\section*{The result and its conventions}

Take a uniform electron gas of density $n$ on a neutralising background, in an isotropic ground state at zero temperature. In Hartree atomic units the Coulomb interaction is $v_k=4\pi/k^2$, the plasma frequency obeys $\omega_p^2=4\pi n$, and the Fermi wave number is $k_F=(3\pi^2n)^{1/3}$. Responses are retarded, with time dependence $e^{-i\omega t}$, so the density response per unit volume has $\mathrm{Im}\,\chi(k,w)\le0$ for $w>0$.

The longitudinal and transverse exchange-correlation kernels $f_L$ and $f_T$ are taken at wave number $q\to0$ and fixed $\omega>0$. In the mode-coupling approximation their density-density term is
\begin{equation}\label{eq:mc}
\mathrm{Im}\,f_{L,T}(\omega)=-a_{L,T}\int_0^\omega\frac{dw}{\pi}\int\frac{d^3k}{(2\pi)^3}\Big(\frac{v_k}{n}\Big)^2\,\mathrm{Im}\,\chi(k,w)\,\mathrm{Im}\,\chi(k,\omega-w),
\end{equation}
with $a_L=23/30$ and $a_T=8/15$. Let the density spectrum consist of an undamped plasmon of frequency $\omega_k=\omega_p+\alpha k^2$, with $\alpha>0$. Then this term vanishes below $2\omega_p$ and, to leading order in $\Delta=\omega-2\omega_p>0$, opens as
\begin{equation}\label{eq:thr}
\mathrm{Im}\,f_{L,T}\simeq-\frac{a_{L,T}\,k_0}{8\alpha n},\qquad k_0=\sqrt{\frac{\omega-2\omega_p}{2\alpha}}.
\end{equation}

\paragraph{At ``$\mathrm{Im}\,f$'': the kernel as an absorbed power.}
The longitudinal kernel is defined by $\chi^{-1}=\chi_0^{-1}-v_q-f_L$, where $\chi_0$ is the free-gas response. For $\omega>qk_F+q^2/2$ the function $\chi_0$ is real, so $\mathrm{Im}\,\chi=|\chi|^2\,\mathrm{Im}\,f_L$. A weak potential of amplitude $\phi$ delivers the mean power $-\frac12\omega\,\mathrm{Im}\,\chi\,|\phi|^2$ per unit volume, with squared amplitudes averaged over a wavelength. Since $\delta n=\chi\phi$, this power equals $-\frac12\omega\,\mathrm{Im}\,f_L\,|\delta n|^2$.

A displacement $u_z(z,t)$ produces $\delta n=-n\epsilon$, where $\epsilon=\partial u_z/\partial z$. For a local strain $\epsilon(t)=\epsilon_0\cos\omega t$ the power per unit volume is therefore
\begin{equation}\label{eq:power}
W=-\tfrac12\,\omega\,n^2\epsilon_0^2\,\mathrm{Im}\,f.
\end{equation}
For a shear wave we put $\epsilon=\partial u_x/\partial z$ and let the same equation fix the normalisation of $\mathrm{Im}\,f_T$. Each route below is a calculation of $W$.

\paragraph{At ``$q\to0$'': a wave becomes a homogeneous strain.}
A volume element much smaller than the wavelength is strained uniformly. We take as a premise that, in the frame moving with the element, the driving force balances the inertial and macroscopic electric forces. The wave then acts through the geometry, $\mathbf r=(1+\epsilon B)\boldsymbol\xi$, where $\boldsymbol\xi$ is the co-moving position and $B$ is a symmetric matrix:
\begin{equation}\label{eq:B}
B_L=\hat{\mathbf z}\hat{\mathbf z},\qquad B_T=\tfrac12(\hat{\mathbf x}\hat{\mathbf z}+\hat{\mathbf z}\hat{\mathbf x}).
\end{equation}
The antisymmetric part of the shear is a rigid rotation and changes no distance.

Define $\theta=\mathrm{tr}\,B$ and $s=\hat{\mathbf k}\cdot B\hat{\mathbf k}$. For $N$ electrons in a volume $\Omega$, the density component $\rho_{\mathbf k}=\sum_b e^{-i\mathbf k\cdot\boldsymbol\xi_b}$ keeps its label $\mathbf k$ under strain. Its physical wave vector becomes $\mathbf k'=(1+\epsilon B)^{-1}\mathbf k$, and the volume becomes $\Omega'=\Omega\det(1+\epsilon B)$. To first order in $\epsilon$,
\begin{equation}\label{eq:geom}
k'^2=k^2(1-2\epsilon s),\qquad \frac{v_{k'}}{\Omega'}=\frac{v_k}{\Omega}\,\big[1+\epsilon(2s-\theta)\big].
\end{equation}

\section*{First route: equation of motion and decoupling}

\paragraph{At ``four-point function'': which operator is correlated.}
Apart from a constant, the unstrained Hamiltonian is $H=H_0+U$, with
\begin{equation}
H_0=\frac12\sum_b\mathbf p_b^2,\qquad U=\frac1{2\Omega}\sum_{\mathbf k\ne0}v_k\,\rho_{\mathbf k}\rho_{-\mathbf k}.
\end{equation}
Momenta transform like wave vectors. By \eqref{eq:geom} the strained Hamiltonian is thus $H+\epsilon(t)S$, with the stress operator
\begin{equation}\label{eq:S}
S=-Q+\frac1{2\Omega}\sum_{\mathbf k}(2s-\theta)\,v_k\,\rho_{\mathbf k}\rho_{-\mathbf k},\qquad Q=\sum_b\mathbf p_b\cdot B\mathbf p_b.
\end{equation}
By the golden rule, an eigenstate $m$ with excitation energy $\omega_m$ is reached from the ground state at the rate $2\pi(\epsilon_0/2)^2|S_{m0}|^2\delta(\omega-\omega_m)$. Each transition absorbs the energy $\omega$, and comparison with \eqref{eq:power} gives
\begin{equation}\label{eq:golden}
\mathrm{Im}\,f=-\frac{\pi}{n^2\Omega}\sum_m|S_{m0}|^2\,\delta(\omega-\omega_m).
\end{equation}

\paragraph{At ``density-density'': the kinetic stress contains such a term.}
The operator $Q$ commutes with $H_0$, so its time derivative comes from the Coulomb force $\mathbf F_b$ on each electron. With braces for the anticommutator and summation over Cartesian indices,
\begin{equation}
\dot Q=i[U,Q]=\sum_bB_{ij}\{p_{bi},F_{bj}\},\qquad
\mathbf F_b=-\frac i\Omega\sum_{\mathbf k}\mathbf k\,v_k\,\rho_{\mathbf k}\,e^{i\mathbf k\cdot\boldsymbol\xi_b}.
\end{equation}
Introduce the current $\mathbf j_{-\mathbf k}=\frac12\sum_b\{\mathbf p_b,e^{i\mathbf k\cdot\boldsymbol\xi_b}\}$. Two functions of position $A$ and $A'$ satisfy $\{p,AA'\}=\frac12\{\{p,A\},A'\}$, and hence
\begin{equation}\label{eq:Qdot}
\dot Q=-\frac i\Omega\sum_{\mathbf k}v_k\,k_iB_{ij}\,\{j_{-\mathbf k,j},\rho_{\mathbf k}\}.
\end{equation}
The continuity equation $\dot\rho_{-\mathbf k}=i\mathbf k\cdot\mathbf j_{-\mathbf k}$ fixes the longitudinal part of the current:
\begin{equation}
\mathbf j_{-\mathbf k}=-\frac{i\mathbf k}{k^2}\,\dot\rho_{-\mathbf k}+\mathbf j^\perp_{-\mathbf k},\qquad \mathbf k\cdot\mathbf j^\perp_{-\mathbf k}=0.
\end{equation}
That part contributes $-\Omega^{-1}\sum_{\mathbf k}s\,v_k\{\dot\rho_{-\mathbf k},\rho_{\mathbf k}\}$ to \eqref{eq:Qdot}. Because $s\,v_k$ is even in $\mathbf k$, the contribution is the time derivative of $-\Omega^{-1}\sum_{\mathbf k}s\,v_k\,\rho_{\mathbf k}\rho_{-\mathbf k}$. Inserting it in the derivative of \eqref{eq:S} adds a second $2s$ to the Coulomb coefficient, so that $\dot S=\dot D+R$, where
\begin{equation}\label{eq:D}
D=\frac1{2\Omega}\sum_{\mathbf k}g\,v_k\,\rho_{\mathbf k}\rho_{-\mathbf k},\qquad g=4s-\theta,
\end{equation}
\begin{equation}
R=\frac i\Omega\sum_{\mathbf k}v_k\,k_iB_{ij}\,\{j^\perp_{-\mathbf k,j},\rho_{\mathbf k}\}.
\end{equation}
For $\omega_m>0$ the matrix elements needed in \eqref{eq:golden} are $S_{m0}=D_{m0}+R_{m0}/(i\omega_m)$.

\paragraph{At ``decoupling'': what is kept.}
The approximation replaces each average of four densities or currents by the sum of its products of pair averages. Pairing the two operators at equal times gives a constant, which has no weight at $\omega>0$. For four densities the other two pairings give
\begin{equation}\label{eq:wick}
\langle\rho_{\mathbf k}(t)\rho_{-\mathbf k}(t)\,\rho_{\mathbf l}(0)\rho_{-\mathbf l}(0)\rangle\ \to\ (\delta_{\mathbf k,\mathbf l}+\delta_{\mathbf k,-\mathbf l})\,C_k(t)^2.
\end{equation}
The zero-temperature fluctuation-dissipation theorem supplies the pair average,
\begin{equation}\label{eq:fdt}
C_k(t)=\langle\rho_{\mathbf k}(t)\rho_{-\mathbf k}(0)\rangle=-\frac\Omega\pi\int_0^\infty dw\,\mathrm{Im}\,\chi(k,w)\,e^{-iwt}.
\end{equation}
Every decoupled cross term of $D$ and $R$ contains an average of $\mathbf j^\perp$ with $\rho$, which vanishes by rotational symmetry about $\mathbf k$. The term with two factors $R$ is a separate contribution, a product of a transverse-current spectrum and a density spectrum. The density-density term is the one with two factors $D$, and from here on $f$ denotes this term.

\paragraph{At the limits $0$ and $\omega$.}
The sum over states in \eqref{eq:golden} is the Fourier transform of $\langle D(t)D(0)\rangle$. The transform of $C_k(t)^2$ is a convolution, and both of its frequencies are positive by \eqref{eq:fdt}. The prefactor $1/(2\Omega)^2$, the two pairings and the factor $(\Omega/\pi)^2$ combine to give
\begin{equation}
\sum_m|D_{m0}|^2\delta(\omega-\omega_m)=\frac1{2\pi^2}\sum_{\mathbf k}g^2v_k^2\int_0^\omega dw\,\mathrm{Im}\,\chi(k,w)\,\mathrm{Im}\,\chi(k,\omega-w).
\end{equation}
Insert this in \eqref{eq:golden} and replace $\sum_{\mathbf k}$ by $\Omega\int d^3k/(2\pi)^3$. The direction of $\mathbf k$ enters through $g$ and nowhere else, so the result is \eqref{eq:mc} with $a=\frac12\overline{g^2}$, the bar denoting the average over directions.

\paragraph{At the fractions $23/30$ and $8/15$.}
The matrices \eqref{eq:B} give $g_L=4\hat k_z^2-1$ and $g_T=4\hat k_x\hat k_z$. The averages of $\hat k_z^2$, $\hat k_z^4$ and $\hat k_x^2\hat k_z^2$ over the sphere are $1/3$, $1/5$ and $1/15$. Therefore
\begin{equation}\label{eq:a}
a_L=\frac12\Big(\frac{16}5-\frac83+1\Big)=\frac{23}{30},\qquad a_T=\frac12\cdot\frac{16}{15}=\frac8{15}.
\end{equation}
Omitting the kinetic stress would replace $g$ by $2s-\theta$ and give $7/30$ and $2/15$. A pure dilation with $\theta=1$ has $s=g=1/3$ and $a=1/18$. This equals $a_L-\frac43a_T$, the combination that forms the bulk modulus of an isotropic medium.

\paragraph{At ``it opens at $2\omega_p$'': the weight of the pole.}
The $f$-sum rule reads $-\int_0^\infty(dw/\pi)\,w\,\mathrm{Im}\,\chi=nk^2/2$. A single plasmon that exhausts it has, for $w>0$,
\begin{equation}\label{eq:pole}
\mathrm{Im}\,\chi(k,w)=-\frac{\pi nk^2}{2\omega_k}\,\delta(w-\omega_k).
\end{equation}
Since $v_knk^2=\omega_p^2$, the Coulomb singularity cancels against the weight. The integral over $w$ in \eqref{eq:mc} leaves
\begin{equation}\label{eq:two}
\mathrm{Im}\,f=-\frac{\pi a}{4n^2}\int\frac{d^3k}{(2\pi)^3}\,\frac{\omega_p^4}{\omega_k^2}\,\delta(\omega-2\omega_k).
\end{equation}
For $\Delta<0$ the argument of the delta function has no zero. For $\Delta>0$ it vanishes at $k=k_0$, where its slope has magnitude $4\alpha k_0$ and $\omega_k=\omega/2$. The radial measure $k^2dk/2\pi^2$ then gives $k_0/(8\pi^2\alpha)$, and with $\omega_p^2=4\pi n$,
\begin{equation}\label{eq:full}
\mathrm{Im}\,f=-\frac{a\,k_0}{8\alpha n}\Big(\frac{2\omega_p}{\omega}\Big)^2.
\end{equation}
The last factor is $(1+\Delta/2\omega_p)^{-2}$, which by convexity lies between $1-\Delta/\omega_p$ and $1$. Thus \eqref{eq:thr} follows, and \eqref{eq:full} differs from it by a fraction smaller than $\Delta/\omega_p$.

\section*{Second route: parametric driving of oscillators}

\paragraph{At ``modes'': one real coordinate per wave vector.}
For each pair $\pm\mathbf k$, form the standing waves $\sqrt{2/\Omega}\sum_b\cos\mathbf k\cdot\boldsymbol\xi_b$ and $\sqrt{2/\Omega}\sum_b\sin\mathbf k\cdot\boldsymbol\xi_b$. Assign one to $\mathbf k$ and the other to $-\mathbf k$, and call them $X_{\mathbf k}$. The Coulomb energy is then $\frac12\sum_{\mathbf k}v_kX_{\mathbf k}^2$, and each $X_{\mathbf k}$ has the response function $\chi(k,w)$.

Now model each standing wave as an independent harmonic system. Its Hamiltonian without the Coulomb term, $h^0$, is a set of oscillators, and $X$ is a linear combination of their coordinates. We assume that strain multiplies $h^0$ by a common factor $\lambda(t)$, so that it excites nothing when the interaction is absent. With \eqref{eq:geom},
\begin{equation}
h(t)=\lambda(t)\,h^0+\tfrac12v_k\big[1+\epsilon(2s-\theta)\big]X^2.
\end{equation}
In the strained gas the $f$-sum rule is $\langle[X,[h,X]]\rangle=nk'^2$, with $n=N/\Omega$ set by the normalisation of $X$. The Coulomb term commutes with $X$, so the left side is proportional to $\lambda$. It follows that $\lambda=k'^2/k^2=1-2\epsilon s$.

\paragraph{At the vertex: $4s-\theta$ from a change of clock.}
A common factor in a Hamiltonian is removed by the new time $\tau$ with $d\tau=\lambda\,dt$. Evolution in $\tau$ is generated by $h/\lambda$, which to first order is
\begin{equation}\label{eq:clock}
\frac h\lambda=h^0+\tfrac12v_k\big[1+\epsilon\,(4s-\theta)\big]X^2.
\end{equation}
The strain therefore modulates the Coulomb coupling by the fraction $g\epsilon$, with the same $g=4s-\theta$ as in \eqref{eq:D}. The difference $\tau-t$ is bounded and of order $\epsilon_0$, so $\epsilon=\epsilon_0\cos\omega\tau$ to the order kept. The mean of $\lambda$ over a period is $1$, so mean rates in $\tau$ and in $t$ coincide.

\paragraph{At ``two excitations'': the mixing of $b$ with $b^\dagger$.}
Diagonalise the unstrained system, Coulomb term included, into normal modes with frequencies $\omega_\nu$ and annihilation operators $b_\nu$. With real amplitudes $x_\nu$ and $w>0$,
\begin{equation}\label{eq:modes}
X=\sum_\nu x_\nu(b_\nu+b_\nu^\dagger),\qquad \mathrm{Im}\,\chi(k,w)=-\pi\sum_\nu x_\nu^2\,\delta(w-\omega_\nu).
\end{equation}
The Heisenberg equations that follow from \eqref{eq:clock} are linear:
\begin{equation}\label{eq:heis}
i\,\frac{db_\mu}{d\tau}=\omega_\mu b_\mu+\epsilon(\tau)\,g\,v_k\,x_\mu X.
\end{equation}
Insert the unperturbed motion of $X$ on the right and integrate. The operator $e^{i\omega_\mu\tau}b_\mu(\tau)$ acquires a part $\sum_\nu\beta_{\mu\nu}b_\nu^\dagger(0)$, with
\begin{equation}\label{eq:beta}
\beta_{\mu\nu}=-i\,g\,v_k\,x_\mu x_\nu\int_0^\tau d\tau'\,\epsilon(\tau')\,e^{i(\omega_\mu+\omega_\nu)\tau'}.
\end{equation}
Starting from the ground state, mode $\mu$ then holds $\sum_\nu|\beta_{\mu\nu}|^2$ quanta.

Put $\sigma=\omega_\mu+\omega_\nu-\omega$. The resonant half of the cosine gives the integral in \eqref{eq:beta} the squared modulus $\epsilon_0^2\sin^2(\sigma\tau/2)/\sigma^2$, while the other half stays bounded. The area under this function of $\sigma$ is $\pi\epsilon_0^2\tau/2$ and its width shrinks as $1/\tau$. At long times it acts as $\frac\pi2\epsilon_0^2\,\tau\,\delta(\sigma)$.

\paragraph{At the convolution: counting the energy.}
The energy gained by one standing wave is $E=\sum_{\mu\nu}\omega_\mu|\beta_{\mu\nu}|^2$. Because $|\beta_{\mu\nu}|^2$ is symmetric, $\omega_\mu$ may be replaced by $(\omega_\mu+\omega_\nu)/2$, which is $\omega/2$ at resonance. Hence
\begin{equation}\label{eq:rate}
\frac{dE}{d\tau}=\frac{\pi\omega}4\,\epsilon_0^2\,g^2v_k^2\sum_{\mu\nu}x_\mu^2x_\nu^2\,\delta(\omega-\omega_\mu-\omega_\nu).
\end{equation}
By \eqref{eq:modes}, the double sum is $\pi^{-2}$ times the convolution of $\mathrm{Im}\,\chi$ with itself. Adding the standing waves in unit volume gives
\begin{equation}
W=\frac{\omega\epsilon_0^2}4\int\frac{d^3k}{(2\pi)^3}\,g^2v_k^2\int_0^\omega\frac{dw}\pi\,\mathrm{Im}\,\chi(k,w)\,\mathrm{Im}\,\chi(k,\omega-w).
\end{equation}
Division by $-\frac12\omega n^2\epsilon_0^2$, as \eqref{eq:power} prescribes, gives \eqref{eq:mc} with $a=\frac12\overline{g^2}$. The averages \eqref{eq:a} turn this into $23/30$ and $8/15$.

\paragraph{At the square root: counting resonant oscillators.}
Let each standing wave have a single mode, the plasmon. The sum rule fixes $2\omega_kx^2=nk^2$, so $v_kx^2=\omega_p^2/2\omega_k$, and \eqref{eq:heis} becomes Mathieu's equation,
\begin{equation}\label{eq:mathieu}
\frac{d^2X}{d\tau^2}+\big[\omega_k^2+\omega_p^2\,g\,\epsilon_0\cos\omega\tau\big]X=0.
\end{equation}
According to \eqref{eq:rate}, this oscillator gains energy at the rate $(\pi\omega_p^4/4\omega)\,\epsilon_0^2g^2\,\delta(\omega-2\omega_k)$. To order $\epsilon_0^2$, the threshold is thus the lowest frequency at which some plasmon meets the resonance condition $\omega=2\omega_k$.

The standing waves with $2\omega_k<\omega$ fill a sphere of radius $k_0$ and number $k_0^3/6\pi^2$ per unit volume. Since $dk_0/d\omega=1/(4\alpha k_0)$, their number per unit interval of $\omega$ is $k_0/(8\pi^2\alpha)$. With $\overline{g^2}=2a$,
\begin{equation}
W=\frac{a\,\epsilon_0^2\,\omega_p^4\,k_0}{16\pi\alpha\,\omega},\qquad
\mathrm{Im}\,f=-\frac{a\,\omega_p^4\,k_0}{8\pi\alpha n^2\omega^2}.
\end{equation}
Substituting $\omega_p^2=4\pi n$ reproduces \eqref{eq:full}, and $\omega\to2\omega_p$ gives \eqref{eq:thr}.

\section*{The edge in a model alkali metal}

\paragraph{At ``weak dispersion''.}
At fixed $\Delta$, the law \eqref{eq:thr} scales as $\alpha^{-3/2}$: halving $\alpha$ raises the edge by the factor $2^{3/2}$. The ratio of transverse to longitudinal absorption is $a_T/a_L=16/23$, whatever the dispersion.

As a model of a metal of the potassium kind, take an assumed density parameter $r_s=(3/4\pi n)^{1/3}$ of 5 bohr and an assumed dispersion coefficient $\alpha$ of 0.1 atomic units. The following numbers belong to this model. Its plasmon energy is 4.22 eV, and its threshold lies at 8.43 eV. The table lists \eqref{eq:thr} in hartree\,bohr$^3$, with the factor that converts it to \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
$\Delta$ (eV) & $k_0/k_F$ & $-\mathrm{Im}\,f_L$ & $-\mathrm{Im}\,f_T$ & $(2\omega_p/\omega)^2$\\
\hline
0.05 & 0.250 & 48.1 & 33.5 & 0.988\\
0.1 & 0.353 & 68.0 & 47.3 & 0.977\\
0.2 & 0.499 & 96.2 & 66.9 & 0.954
\end{tabular}
\end{center}

In the last row each plasmon has the energy 4.32 eV. This lies above the upper edge $k_0k_F+k_0^2/2$ of the free particle-hole continuum, which is at 2.50 eV. None of the plasmons in the table can therefore decay into a single free particle-hole pair.

\paragraph{At ``sharp threshold''.}
To give the plasmon a width, replace the delta function in \eqref{eq:pole} by a Lorentzian of full width $\Gamma$. In this variant of the model, hold the factor $\omega_p^4/\omega_k^2$ at its threshold value and extend the $w$ integral over the real axis. The two Lorentzians convolve into one of half width $\Gamma$. With $y^2=2\alpha k^2$, the factor $\sqrt\Delta$ in \eqref{eq:thr} becomes
\begin{equation}
\frac\Gamma\pi\int_{-\infty}^{\infty}\frac{y^2\,dy}{(y^2-\Delta)^2+\Gamma^2}=\mathrm{Re}\sqrt{\Delta+i\Gamma},
\end{equation}
by the residues at $y=\sqrt{\Delta+i\Gamma}$ and $y=-\sqrt{\Delta-i\Gamma}$, with principal roots. At $\Delta=0$ this equals $\sqrt{\Gamma/2}$, so the edge is rounded over an interval of order $\Gamma$. For an assumed width of 0.02 eV, the value at $\Delta$ equal to 0.1 eV exceeds the sharp law by 0.49 percent.

How much of the edge survives when the plasmon has a width? The plot shows $-\mathrm{Im}\,f_L$ close to threshold, at $r_s$ of 5 bohr and $\alpha$ of 0.1 atomic units, for the sharp law \eqref{eq:thr} and for widths $\Gamma$ of 0.02 eV and 0.06 eV. The width replaces the vertical onset by a smooth rise with a tail below $2\omega_p$, and the broadened curves approach the square root from above as $\Delta$ grows beyond $\Gamma$.

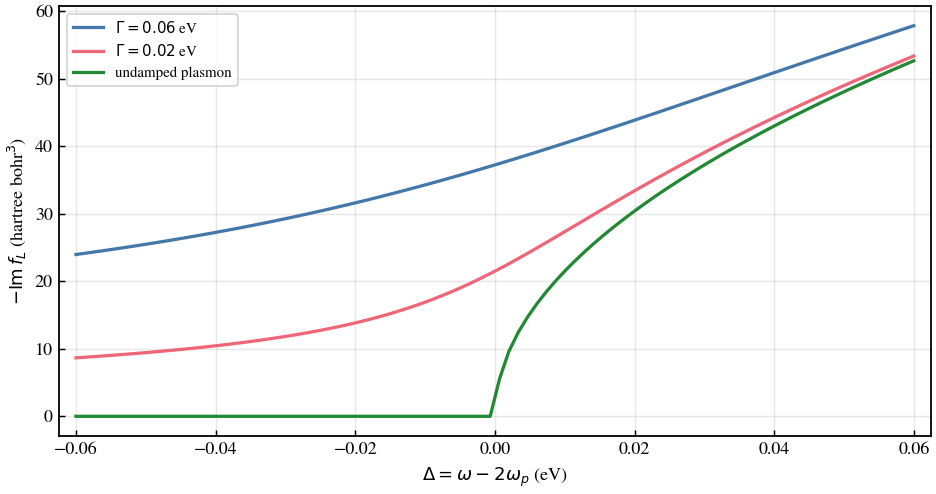

\section*{What each route assumes}

\paragraph{Both routes.}
The gas is uniform, isotropic and at zero temperature, with parabolic kinetic energy and the interaction $4\pi/k^2$. The dimension and this power of $k$ enter $a_L$ and $a_T$ through \eqref{eq:geom} and the angular averages. The limit $q\to0$ is taken at fixed $\omega$ and is represented by a homogeneous strain in the co-moving frame. The power is calculated to second order in $\epsilon_0$. The function $\chi$ is an input, and neither route determines $\alpha$.

\paragraph{The first route.}
The relation $\dot S=\dot D+R$ is an operator identity of the electron Hamiltonian. The approximation is the factorisation \eqref{eq:wick}, with its counterparts for currents, which sets the connected four-point function to zero. No form of the density spectrum is needed for \eqref{eq:mc}. The transverse-current term generated by $R$ is a further contribution to the kernel and is not contained in \eqref{eq:mc}.

\paragraph{The second route.}
The density waves are harmonic and mutually independent, and the model has no transverse currents. Wick's theorem holds in the ground state of such a system, so the factorisation assumed in the first route is a property of this model. The long-time limit is taken after $\epsilon_0\to0$, with a continuum of resonance frequencies supplied by the sum over $\mathbf k$.

The remaining premise is the common factor $\lambda$. To relax it for a single plasmon, let the non-Coulomb part $\omega_k^2-\omega_p^2$ of the restoring force scale as $1+\gamma\epsilon$, while the kinetic term keeps the factor $\lambda$ required by the sum rule. Dividing by $\lambda$ as before replaces $g$ in \eqref{eq:mathieu} by
\begin{equation}
g+(\gamma+2s)\Big(\frac{\omega_k^2}{\omega_p^2}-1\Big).
\end{equation}
The common factor corresponds to $\gamma=-2s$. For any bounded $\gamma$ the added term is of order $\alpha k_0^2/\omega_p=\Delta/2\omega_p$ at resonance. The threshold law \eqref{eq:thr} is therefore independent of this premise, whereas the correction factor in \eqref{eq:full} depends on it.

\paragraph{The threshold law, in either route.}
The plasmon is undamped, disperses quadratically with $\alpha>0$, and exhausts the $f$-sum rule. If it carries a fraction $z_k$ of the sum rule instead, its weight in \eqref{eq:pole} is multiplied by $z_k$ and the two-plasmon term \eqref{eq:full} by $z_{k_0}^2$. The rest of the spectrum then adds terms of the same sign to \eqref{eq:mc}, which may extend below $2\omega_p$. Provided $z_k\to1$ as $k\to0$, equation \eqref{eq:thr} describes the two-plasmon edge that rises on top of those terms.